# Knock-in of an adsorbed boron layer on germanium

## Problem

A germanium surface faces a BF₃ plasma. Boron-bearing fragments stick to it, and ions of energy $E$ = 1 keV strike the layer. An impact can throw an adsorbed boron atom off the surface (sputtering) or drive it into the germanium (knock-in). Find how fast the knock-in dopes the germanium, and how the dose can be controlled.

The surface is a model surface. Its four parameters are assumed, with the two yields taken to belong to the stated ion energy, so the results are those of the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| ion current density | $j$ | 0.1 mA/cm² | given |
| density of adsorption sites | $N_s$ | 6 × 10¹⁴ cm⁻² | assumed |
| sticking flux on the bare surface | $S$ | 2 × 10¹⁴ cm⁻² s⁻¹ | assumed |
| sputtered boron atoms per ion, full layer | $a$ | 0.6 | assumed |
| knocked-in boron atoms per ion, full layer | $b$ | 0.2 | assumed |

The premises are these.

- Each occupied site holds one boron atom, and $c$ is the occupied fraction of the sites, $0\le c\le 1$.
- A fragment sticks on empty sites and not on occupied ones, so the adsorption flux is $S(1-c)$.
- The ions are singly charged, and $j$ counts their charge without that of emitted electrons.
- A knocked-in atom stays in the germanium, and its site becomes free at once.
- Boron that arrives inside the ions themselves is a separate dose and is not counted here. It does not add to the layer.
- No other process removes boron from the layer.

Questions:

**(a)** What are the steady coverage and the steady recoil doping rate?

**(b)** What is the limit of this rate at high ion flux, and which current density brings the rate to the fraction $f$ = 0.9 of the limit?

**(c)** How long must an initially bare surface be exposed for a recoil dose $D$ = 10¹⁴ cm⁻², and where is the adsorbed boron at that moment?

**(d)** By what factor does the steady rate change if the ion flux, or instead the sticking flux, is lowered by the fraction $\delta$ = 0.1?

**(e)** The ion current is now pulsed. It has the value $j$ during the fraction $d$ = 0.2 of each period $T$ = 1 ms and is zero otherwise, while $S$ stays the same throughout. What is the mean recoil doping rate?

## Solution, with comments in the margin

### 1. What the yields count

> *Line: the sputtering and knock-in rates are $Jac$ and $Jbc$.*

**Comment.** The ion flux is the current density divided by the elementary charge $e$:

$$J=\frac{j}{e}.$$

This gives $J$ = 6.24 × 10¹⁴ cm⁻² s⁻¹.

The factor $c$ comes from counting targets. Give each adsorbed atom an effective area $\sigma_a$ for being sputtered and $\sigma_b$ for being knocked in. There are $N_sc$ adsorbed atoms per area. If the fate of one atom does not depend on whether its neighbours are present, an ion sputters $\sigma_aN_sc$ atoms on average and knocks in $\sigma_bN_sc$. Hence

$$a=\sigma_aN_s,\qquad b=\sigma_bN_s .$$

The yields are therefore pure numbers, in atoms per ion, and they refer to the full layer. At coverage $c$ the yield per ion is $ac$ or $bc$. Here the total removal area per atom is $(a+b)/N_s$ = 0.133 nm².

### 2. Where the site density enters

> *Line: the coverage obeys a balance of three rates.*

**Comment.** The three rates are atoms per area and time, whereas $c$ is a fraction. The number of adsorbed atoms per area is $N_sc$, so the balance is

$$N_s\frac{dc}{dt}=S(1-c)-J(a+b)c .$$

Collecting the terms in $c$ gives

$$\frac{dc}{dt}=\frac{S}{N_s}-kc,\qquad k=\frac{S+J(a+b)}{N_s}.$$

The quantity $k$ is a rate in s⁻¹. The site density sets how fast the layer responds, but it drops out when $dc/dt=0$.

### 3. The steady state

> *Line: set the time derivative to zero.*

**Comment.** The balance then gives

$$c_*=\frac{S}{S+J(a+b)},\qquad R=Jbc_*=\frac{JbS}{S+J(a+b)} .$$

A deviation $c-c_*$ obeys $d(c-c_*)/dt=-k(c-c_*)$. It decays as $\exp(-kt)$, so the surface reaches this state from any initial coverage.

**Answer (a).** The removal term is $J(a+b)$ = 4.99 × 10¹⁴ cm⁻² s⁻¹, to be compared with $S$ = 2 × 10¹⁴ cm⁻² s⁻¹. The steady coverage is $c_*$ = 0.286, and the recoil doping rate is $R$ = 3.57 × 10¹³ cm⁻² s⁻¹. The response time is $1/k$ = 0.858 s.

### 4. Three efficiencies with three denominators

> *Line: the knock-in efficiency is $b/(a+b)$.*

**Comment.** This line needs its denominator. In the steady state, as many atoms stick as are removed:

$$S(1-c_*)=J(a+b)c_* .$$

Dividing $R=Jbc_*$ by three different fluxes gives three different efficiencies:

$$\frac{R}{S(1-c_*)}=\frac{b}{a+b},\qquad
\frac{R}{S}=\frac{b}{a+b}(1-c_*),\qquad
\frac{R}{J}=bc_* .$$

The first is the share of the boron atoms *actually adsorbed* that end in the germanium. It has the same value at every ion flux $J>0$, because each removed atom has the same odds $b:a$ of going in rather than off.

The second refers to the flux that a bare surface would adsorb. It approaches $b/(a+b)$ as the coverage goes to zero.

The third is the yield per ion. It falls as $J$ rises, because more ions then share a thinner layer.

In the present case the three values are 0.250, 0.179 and 0.0572. The third also fixes the energy spent: the ions bring $E/(bc_*)$ = 17.5 keV to the surface for each boron atom knocked in.

### 5. What "high ion flux" is high against

> *Line: at high ion flux the rate tends to $Sb/(a+b)$.*

**Comment.** Divide the numerator and denominator of $R$ by $J$ and let $J$ grow at fixed $S$:

$$R=\frac{bS}{S/J+a+b}\;\longrightarrow\;R_\infty=\frac{b}{a+b}\,S .$$

The comparison is between $J(a+b)$ and $S$. The relative distance from the limit is the coverage itself:

$$\frac{R}{R_\infty}=\frac{J(a+b)}{S+J(a+b)}=1-c_* .$$

To reach the fraction $f$ of the limit, the coverage must therefore be $1-f$. Solving for the flux gives

$$J_f=\frac{f}{1-f}\,\frac{S}{a+b},\qquad j_f=eJ_f .$$

**Answer (b).** The limit is $R_\infty$ = 5.00 × 10¹³ cm⁻² s⁻¹, and the rate in (a) is 0.714 of it. The fraction 0.9 requires $J_f$ = 2.25 × 10¹⁵ cm⁻² s⁻¹, or $j_f$ = 0.360 mA/cm².

Comment 5 lets the ion flux grow at fixed $S$, and the figure shows the resulting steady rate $R$ against the current density $j$, with $S$ = 2 × 10¹⁴ cm⁻² s⁻¹, $a$ = 0.6 and $b$ = 0.2 held fixed. The curve rises steeply at first, then flattens below $R_\infty$, and it crosses the level $fR_\infty$ at $j_f$.

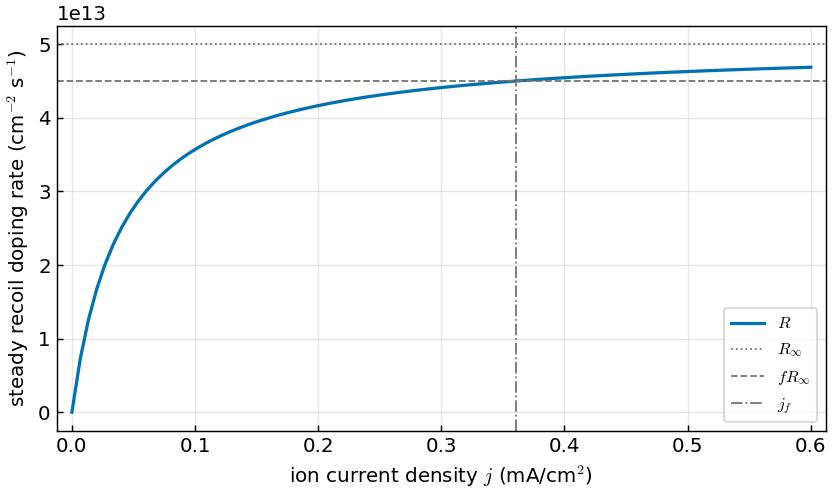

The condition "at fixed $S$" matters. If a change of plasma power raises both fluxes in proportion, $S=sJ$ with constant $s$, then

$$\frac{R}{S}=\frac{b}{s+a+b}.$$

This ratio does not depend on $J$, and it stays below $b/(a+b)$ however large the ion flux becomes.

### 6. The dose is not rate times time

> *Line: the dose after time $t$ is $Rt$.*

**Comment.** A bare surface has nothing to knock in. With $c(0)=0$ the balance in comment 2 has the solution

$$c(t)=c_*\left[1-\exp(-kt)\right].$$

The recoil dose is the time integral of $Jbc$:

$$D(t)=R\left[t-\frac{1-\exp(-kt)}{k}\right].$$

For $kt\gg1$ the dose runs behind $Rt$ by the constant amount $R/k$. At the start, the expansion $\exp(-kt)=1-kt+k^2t^2/2-\dots$ gives

$$D(t)\simeq\frac{Rk}{2}t^2=\frac{JbS}{2N_s}t^2 .$$

The leading term is quadratic and does not contain $a$: the layer must first form, and its loss by sputtering enters at the next order.

For a required dose $D$, put $x=kt$. The time follows from the root of

$$x-1+\exp(-x)=\frac{kD}{R}.$$

The left side rises steadily from zero for $x>0$, so there is one positive root.

**Answer (c), first part.** The right side is 3.26, the root is $x$ = 4.25, and the exposure time is $t=x/k$ = 3.65 s. The estimate $D/R$ = 2.80 s would stop too early, with the fraction 0.705 of the required dose delivered.

### 7. Boron on the surface is not boron in the germanium

> *Line: the fraction $b/(a+b)$ of the adsorbed boron is knocked in.*

**Comment.** During the build-up this line misses the atoms that still sit on the surface. Integrate the balance from the bare surface to time $t$. The total number adsorbed per area is

$$A=\int_0^t S(1-c)\,dt'=\underbrace{D}_{\text{knocked in}}+\underbrace{\frac{a}{b}D}_{\text{sputtered}}+\underbrace{N_sc(t)}_{\text{still adsorbed}} .$$

The sputtered number is $aD/b$ because the two removal rates have the ratio $a/b$ at every moment.

**Answer (c), second part.** At the end of the exposure the boron is distributed as follows.

| Place | Boron per area (cm⁻²) |
|---|---|
| knocked in | 10¹⁴ |
| sputtered | 3.00 × 10¹⁴ |
| still adsorbed | 1.69 × 10¹⁴ |
| total adsorbed since the start | 5.69 × 10¹⁴ |

The knocked-in share of all boron adsorbed so far is $D/A$ = 0.176, below $b/(a+b)$ = 0.250. The remaining layer holds more boron than the recoil dose. A measurement that counts boron on and below the surface together would return $D+N_sc$ = 2.69 × 10¹⁴ cm⁻² from these two parts, so the layer must be subtracted or removed before the recoil dose is read.

### 8. Which flux controls the dose

> *Line: integrate the ion current to control the dose.*

**Comment.** Differentiate the logarithm of $R$ at fixed $a$ and $b$:

$$\frac{\partial\ln R}{\partial\ln J}=c_*,\qquad \frac{\partial\ln R}{\partial\ln S}=1-c_* .$$

The two sensitivities add up to one. A nearly full layer makes the rate follow the ions; a nearly empty one makes it follow the supply of boron. For a finite reduction by the fraction $\delta$, insertion into $R$ gives

$$\left.\frac{R'}{R}\right|_{J\to(1-\delta)J}=\frac{1-\delta}{1-\delta(1-c_*)},\qquad
\left.\frac{R'}{R}\right|_{S\to(1-\delta)S}=\frac{1-\delta}{1-\delta c_*}.$$

**Answer (d).** With $\delta$ = 0.1, the lower ion flux multiplies the rate by 0.969, and the lower sticking flux multiplies it by 0.926. The supply has the stronger effect because $c_*$ is below one half.

An integrator of ion current records the fluence $Jt$. In the steady state the dose gained per unit of fluence is $R/J=bc_*$, which depends on $S/J$. Equal fluences therefore give equal steady-state dose gains if $S/J$ is also kept equal.

### 9. A pulsed current lets the layer refill

> *Line: for a pulsed current, multiply the rate by the duty fraction $d$.*

**Comment.** The product $dR$ assumes that the coverage during a pulse is $c_*$. But between pulses fragments stick while no ions remove them.

First, a periodic state is reached. The difference of any two coverage histories under the same pulses decays at the rate $k$ during a pulse and at $S/N_s$ between pulses, so the initial coverage is forgotten.

In the periodic state $c$ returns to its value after each period. Let $\bar c$ be its mean over the period and $c_p$ its mean over the pulse. Averaging the balance gives

$$0=S(1-\bar c)-dJ(a+b)c_p .$$

The two means nearly agree if the pulses are fast. The gain and loss terms in the balance lie between zero and $S$, and between zero and $J(a+b)$. Hence $|dc/dt|\le k$, and $|c_p-\bar c|\le kT$. Writing $\bar c=c_p-(c_p-\bar c)$ in the averaged balance yields

$$c_p=\frac{S}{S+dJ(a+b)}\left[1+(c_p-\bar c)\right].$$

The bracket differs from one by at most $kT$ = 0.00117. With the bracket set to one, the mean rate is

$$R_p=dJb\,c_p=\frac{dJbS}{S+dJ(a+b)} .$$

This is the steady formula with the *mean* ion flux $dJ$ in place of $J$, and its relative error is at most $kT$.

**Answer (e).** The coverage during the pulses is $c_p$ = 0.667, and the mean recoil doping rate is $R_p$ = 1.67 × 10¹³ cm⁻² s⁻¹. The product $dR$ would give 7.14 × 10¹² cm⁻² s⁻¹, too low by the factor 2.33. The yield per ion rises from $bc_*$ = 0.0572 to $bc_p$ = 0.133.

### 10. Two rates reveal the knock-in yield

> *Line: obtain $b$ from the measured recoil dose per ion.*

**Comment.** The dose per ion is $bc_*$, not $b$. Taking the reciprocal of the steady rate separates the two:

$$\frac1R=\frac{1}{bJ}+\frac{1}{R_\infty}.$$

The first term is the reciprocal of the knock-in rate $bJ$ from a full layer, and the second is the reciprocal of the limit $R_\infty$ at high ion flux. Two steady runs with the same $S$, $a$ and $b$ but different mean ion fluxes $J_1$ and $J_2$ therefore give

$$b=\frac{1/J_1-1/J_2}{1/R_1-1/R_2}.$$

Neither $S$ nor $N_s$ is needed. The continuous run of (a) and the pulsed run of (e) form such a pair, with $J_1=J$ and $J_2=dJ$. Their rates return $b$ = 0.200, the value put into the model. The reciprocal relation then supplies $R_\infty$, and with it the ratio $b/(a+b)=R_\infty/S$ once $S$ is known.